\section*{Convex-hull staircase of silicide deposition fields}

A metal M forms silicides MSi$_{x_i}$, numbered by rising silicon content, $0=x_0<x_1<\dots<x_N$, where phase 0 is the metal. Let $g_i$ be the formation free energy of phase $i$ from solid M and solid Si, per mole of metal atoms, so that $g_0=0$. Define
\begin{equation}
s_i=\frac{g_i-g_{i-1}}{x_i-x_{i-1}}\quad(1\le i\le N),\qquad s_{N+1}=0 .
\label{slopes}
\end{equation}
If $s_1<s_2<\dots<s_N<0$, then phase $i\ge1$ is stable for
\begin{equation}
s_i<\mu<s_{i+1},
\label{window}
\end{equation}
and the metal is stable for $\mu<s_1$. Here $\mu$ is the silicon potential relative to solid Si. In a gas of silane and hydrogen,
\begin{equation}
\mu=RT\ln\frac{K\,p_{\mathrm{SiH_4}}\,p^\circ}{p_{\mathrm{H_2}}^2},
\label{gas}
\end{equation}
with $K$ the equilibrium constant of $\mathrm{SiH_4=Si(s)+2H_2}$ and $p^\circ$ the standard pressure.

\paragraph{Premises.} Temperature and partial pressures at the solid surface are held fixed. The metal stays in the solid. Each solid has a fixed composition, dissolves no hydrogen, and has a bulk free energy independent of pressure; interface and strain energies are set to zero. The gas is ideal. ``Stable'' means lowest in free energy among the listed solids and their mixtures under these conditions.

\paragraph{On ``per mole of metal atoms''.} When one silicide turns into another, the gas supplies or removes silicon, while the number of metal atoms stays the same. The energies to be compared therefore belong to equal amounts of metal. For a formula unit M$_a$Si$_b$ this means $x=b/a$, and $g$ is the formation free energy of the formula unit divided by $a$.

Let $G_i$ be the Gibbs energy of the amount of phase $i$ that holds one mole of M, and let $G_{\mathrm{Si}}$ be that of one mole of solid Si. Then
\begin{equation}
g_i=G_i-G_0-x_iG_{\mathrm{Si}} .
\label{formation}
\end{equation}
The reaction that makes phase $i$ from the metal is
\begin{equation}
\mathrm{M}+x_i\,\mathrm{SiH_4}\longrightarrow \mathrm{MSi}_{x_i}+2x_i\,\mathrm{H_2}.
\end{equation}
Its Gibbs energy change, called $\omega_i$, is
\begin{equation}
\omega_i=G_i-G_0-x_i\left(\mu_{\mathrm{SiH_4}}-2\mu_{\mathrm{H_2}}\right).
\end{equation}
The bracket is the Gibbs energy that the gas gives up per mole of silicon delivered. Measure it from solid silicon:
\begin{equation}
\mu=\mu_{\mathrm{SiH_4}}-2\mu_{\mathrm{H_2}}-G_{\mathrm{Si}} .
\label{mudef}
\end{equation}
Substitution of (\ref{formation}) and (\ref{mudef}) cancels $G_{\mathrm{Si}}$ and leaves
\begin{equation}
\omega_i=g_i-x_i\mu .
\label{omega}
\end{equation}
The difference $\omega_j-\omega_i$ is the Gibbs energy change for turning phase $i$ into phase $j$ in this gas. The conversion is downhill when the difference is negative, so the stable phase has the smallest $\omega_i$.

\paragraph{On mixtures and free silicon.} A film may hold several phases at once. Let a fraction $\lambda_i$ of the metal sit in phase $i$, with $\sum_i\lambda_i=1$, and let $n\ge0$ moles of free silicon accompany each mole of metal. Free silicon has zero formation energy, so each mole of it contributes $-\mu$:
\begin{equation}
\Omega=\sum_i\lambda_i\omega_i-n\mu .
\end{equation}
For $\mu<0$ the minimum has $n=0$. The remaining sum is a weighted mean and cannot fall below the smallest $\omega_i$, so one phase alone reaches the minimum unless two or more phases tie. For $\mu>0$ each further mole of silicon lowers $\Omega$, and solid silicon grows as long as the gas is maintained. This is why the last silicide field ends at $\mu=0$.

\paragraph{On the direction of the inequalities.} From (\ref{slopes}) and (\ref{omega}),
\begin{equation}
\omega_i-\omega_{i-1}=(x_i-x_{i-1})(s_i-\mu).
\label{pair}
\end{equation}
The first factor is positive by the numbering. Phase $i$ thus beats its poorer neighbour when $\mu>s_i$. The same equation with $i$ replaced by $i+1$ shows that it beats its richer neighbour when $\mu<s_{i+1}$. Together these give (\ref{window}).

\paragraph{On why neighbours suffice.} Two pairwise comparisons do not yet exclude a distant phase. Suppose that the slopes increase and that $s_i<\mu<s_{i+1}$. For a richer phase $j>i$, adding (\ref{pair}) from $i+1$ to $j$ gives
\begin{equation}
\omega_j-\omega_i=\sum_{k=i+1}^{j}(x_k-x_{k-1})(s_k-\mu)>0,
\end{equation}
because each $s_k$ in the sum is at least $s_{i+1}$, which exceeds $\mu$. For a poorer phase $j<i$,
\begin{equation}
\omega_j-\omega_i=\sum_{k=j+1}^{i}(x_k-x_{k-1})(\mu-s_k)>0,
\end{equation}
because each $s_k$ in this sum is at most $s_i$, which lies below $\mu$. Phase $i$ therefore beats every other phase. For the metal, $i=0$, the first sum is enough and the condition is $\mu<s_1$.

\paragraph{On ``convex hull''.} If $s_i\ge s_{i+1}$ for some $1\le i<N$, the interval (\ref{window}) is empty. To see what replaces phase $i$, write $a=x_i-x_{i-1}$ and $b=x_{i+1}-x_i$, and compare it with the mixture of its neighbours that has the same silicon content. The metal fractions in that mixture are $b/(a+b)$ in phase $i-1$ and $a/(a+b)$ in phase $i+1$. Inserting $g_{i-1}=g_i-as_i$ and $g_{i+1}=g_i+bs_{i+1}$ gives
\begin{equation}
\omega_i-\frac{b\,\omega_{i-1}+a\,\omega_{i+1}}{a+b}
=\frac{ab}{a+b}\,(s_i-s_{i+1})\ge0 .
\label{strike}
\end{equation}
The potential has dropped out: phase $i$ is no lower than the mixture at any $\mu$. It can be struck from the list without changing the smallest $\omega$. Its former neighbours then become adjacent, and their slope must be computed afresh.

At the silicon end the test is $s_N\ge0$. Equation (\ref{pair}) then gives $\omega_N>\omega_{N-1}$ for all $\mu<0$, and phase $N$ is struck. The list is finite, so striking ends. What remains has strictly increasing negative slopes, which is the condition placed before (\ref{window}). In a plot of $g$ against $x$ the surviving points are the vertices of the lower convex hull, closed on the right by a horizontal ray that stands for added free silicon.

The converse also holds. Let a new compound with $x_{i-1}<x<x_i$ lie below the chord between phases $i-1$ and $i$. At $\mu=s_i$ those two phases share the smallest $\omega$ of the old list, and the new compound lies below that value. By continuity it owns an interval of $\mu$ around $s_i$.

\paragraph{On the tempting shortcut $g_i/x_i$.} Setting $\omega_i=0$ gives $\mu=g_i/x_i$, the potential above which phase $i$ can form downhill from the metal. It is a mean of slopes:
\begin{equation}
\frac{g_i}{x_i}=\frac{1}{x_i}\sum_{k=1}^{i}(x_k-x_{k-1})\,s_k .
\end{equation}
For $i\ge2$ the slopes in the sum increase up to $s_i$, so the mean lies below $s_i$. Between $g_i/x_i$ and $s_i$ the silicide forms downhill from the metal, yet a poorer phase is lower still. The shortcut therefore places the lower edge of the field too low for every silicide except the first.

\paragraph{On the other hull, drawn per atom.} Let $z=x/(1+x)$ be the atomic fraction of silicon and $f=g/(1+x)=(1-z)g$ the formation free energy per mole of all atoms. A line $g=\alpha+\beta x$ becomes
\begin{equation}
f=\alpha(1-z)+\beta z ,
\label{peratom}
\end{equation}
which is again a line. Since $1-z>0$ for every silicide, points above a line stay above it, and both plots have the same silicide vertices. The potential is read differently, however. In the plot against $x$ it is the slope $\beta$ of the chord. In the plot against $z$ it is the height at which the extended chord meets $z=1$:
\begin{equation}
\beta=f+(1-z)\frac{df}{dz}.
\end{equation}
The slope of the per-atom chord is $\beta-\alpha$, the difference between the silicon and metal potentials, each relative to its solid element.

\paragraph{On ``staircase''.} For $\mu<0$ let $\omega_{\min}(\mu)$ be the smallest $\omega_i$. Inside field $i$ equation (\ref{omega}) gives
\begin{equation}
-\frac{d\omega_{\min}}{d\mu}=x_i .
\end{equation}
The equilibrium silicon content $x(\mu)$ is thus constant within a field and jumps upward at each $s_i$. The treads are the fields and the risers are two-phase equilibria. The function $\omega_{\min}$ is continuous, equals zero at $s_1$ and tends to $g_N$ as $\mu\to0$. Integration yields an area rule:
\begin{equation}
\int_{s_1}^{0}x(\mu)\,d\mu=\sum_{i=1}^{N}x_i(s_{i+1}-s_i)=-g_N .
\label{area}
\end{equation}
The area under the staircase is the free energy released when one mole of metal and $x_N$ moles of solid silicon form the richest silicide.

\paragraph{On the logarithm, its square and its standard pressure.} For each ideal gas, $\mu_j=\mu_j^\circ+RT\ln(p_j/p^\circ)$. Define the standard reaction energy
\begin{equation}
\Delta G^\circ=G_{\mathrm{Si}}+2\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{SiH_4}}=-RT\ln K .
\end{equation}
Equation (\ref{mudef}) becomes
\begin{equation}
\mu=-\Delta G^\circ+RT\ln\frac{p_{\mathrm{SiH_4}}}{p^\circ}-2RT\ln\frac{p_{\mathrm{H_2}}}{p^\circ},
\end{equation}
which is (\ref{gas}). Two moles of hydrogen leave per mole of silicon, hence the square; one power of $p^\circ$ survives and makes the argument dimensionless. When pressures are expressed in units of $p^\circ$, the argument reads $Kp_{\mathrm{SiH_4}}/p_{\mathrm{H_2}}^2$. At equilibrium with solid silicon it equals 1 and $\mu=0$, as the choice of reference requires.

Solving (\ref{gas}) at $\mu=s_i$ gives the silane pressure at the lower edge of field $i$:
\begin{equation}
p_i=\frac{p_{\mathrm{H_2}}^2}{K\,p^\circ}\,e^{s_i/RT}.
\label{edge}
\end{equation}
At fixed $T$, a plot of $\log p_{\mathrm{SiH_4}}$ against $\log p_{\mathrm{H_2}}$ shows the edges as parallel lines of slope 2. The field of silicide $i$ spans $(s_{i+1}-s_i)/(RT\ln 10)$ decades of silane pressure.

\paragraph{On total pressure.} Let the gas consist of silane at mole fraction $y$ and hydrogen at $1-y$, with total pressure $P$. Then
\begin{equation}
\frac{p_{\mathrm{SiH_4}}}{p_{\mathrm{H_2}}^2}=\frac{y}{(1-y)^2P},
\qquad
\frac{d}{dy}\,\frac{y}{(1-y)^2}=\frac{1+y}{(1-y)^3}>0 .
\end{equation}
More silane at fixed $P$ climbs the staircase. Compression at fixed $y$ descends it, because the reaction that delivers silicon turns one mole of gas into two.

\paragraph{Numerical illustration: Mo, Mo$_3$Si, Mo$_5$Si$_3$, MoSi$_2$ and Si.} Take a model system with these phases at 1000 K. Its formation free energies per mole of Mo are assumed: $-40$ kJ/mol for Mo$_3$Si, $-62$ kJ/mol for Mo$_5$Si$_3$ and $-130$ kJ/mol for MoSi$_2$. The standard reaction energy of silane decomposition is assumed to be $\Delta G^\circ=-120$ kJ/mol. The results belong to this model. The given pressures are $p^\circ=100$ kPa, $p_{\mathrm{H_2}}=50$ kPa and $p_{\mathrm{SiH_4}}=0.002$ Pa.

The silicon contents per metal atom are $1/3$, $3/5$ and 2. The lower edge of the MoSi$_2$ field, for example, is
\begin{equation}
s_3=\frac{-130+62}{2-3/5}\ \mathrm{kJ/mol}=-48.6\ \mathrm{kJ/mol}.
\end{equation}
Equation (\ref{gas}) gives $\mu=-15.9$ kJ/mol for the gas. The table lists the lower edge of each field, the silane pressure there from (\ref{edge}), and $\omega_i$ in the given gas.

\begin{center}
\begin{tabular}{lcccc}
Phase & $x_i$ & lower edge $s_i$ (kJ/mol) & $\log_{10}(p_i/\mathrm{Pa})$ & $\omega_i$ (kJ/mol)\\
\hline
Mo & 0 & none & none & 0\\
Mo$_3$Si & 1/3 & $-120.0$ & $-8.14$ & $-34.7$\\
Mo$_5$Si$_3$ & 3/5 & $-82.5$ & $-6.18$ & $-52.5$\\
MoSi$_2$ & 2 & $-48.6$ & $-4.41$ & $-98.3$\\
Si & -- & 0 & $-1.87$ & --
\end{tabular}
\end{center}

The slopes increase and are negative, so all three silicides own a field. The gas potential lies between $s_3$ and 0, and the last column confirms that MoSi$_2$ has the lowest $\omega_i$. A further compound MoSi, with $x=1$, would gain a field in this model if its formation free energy lay below the chord value $g_2+(1-3/5)s_3=-81.4$ kJ/mol.

Now raise the hydrogen pressure tenfold at the same silane pressure. The potential falls by $2RT\ln10$ to $-54.2$ kJ/mol, which lies in the Mo$_5$Si$_3$ field. It is still above the shortcut value $g_3/x_3=-65.0$ kJ/mol: MoSi$_2$ could form downhill from Mo in this gas, but Mo$_5$Si$_3$ is the stable phase.

MoSi$_2$ is compared with Mo and the two poorer silicides by plotting $\omega_i=g_i-x_i\mu$ against $\mu$, with the formation free energies held at their model values for 1000 K. The MoSi$_2$ line drops below that of Mo at the shortcut value $-65.0$ kJ/mol, but below that of Mo$_5$Si$_3$ only at $s_3=-48.6$ kJ/mol. The marked potential of the gas with raised hydrogen pressure falls between these two crossings, where Mo$_5$Si$_3$ has the lowest line.

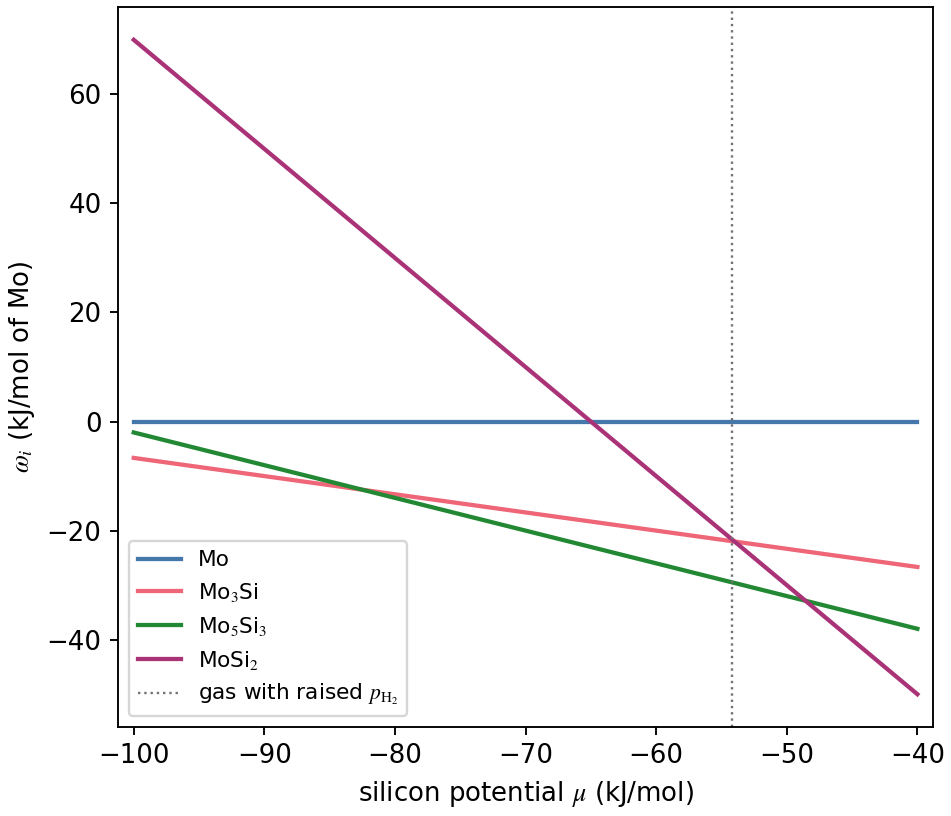

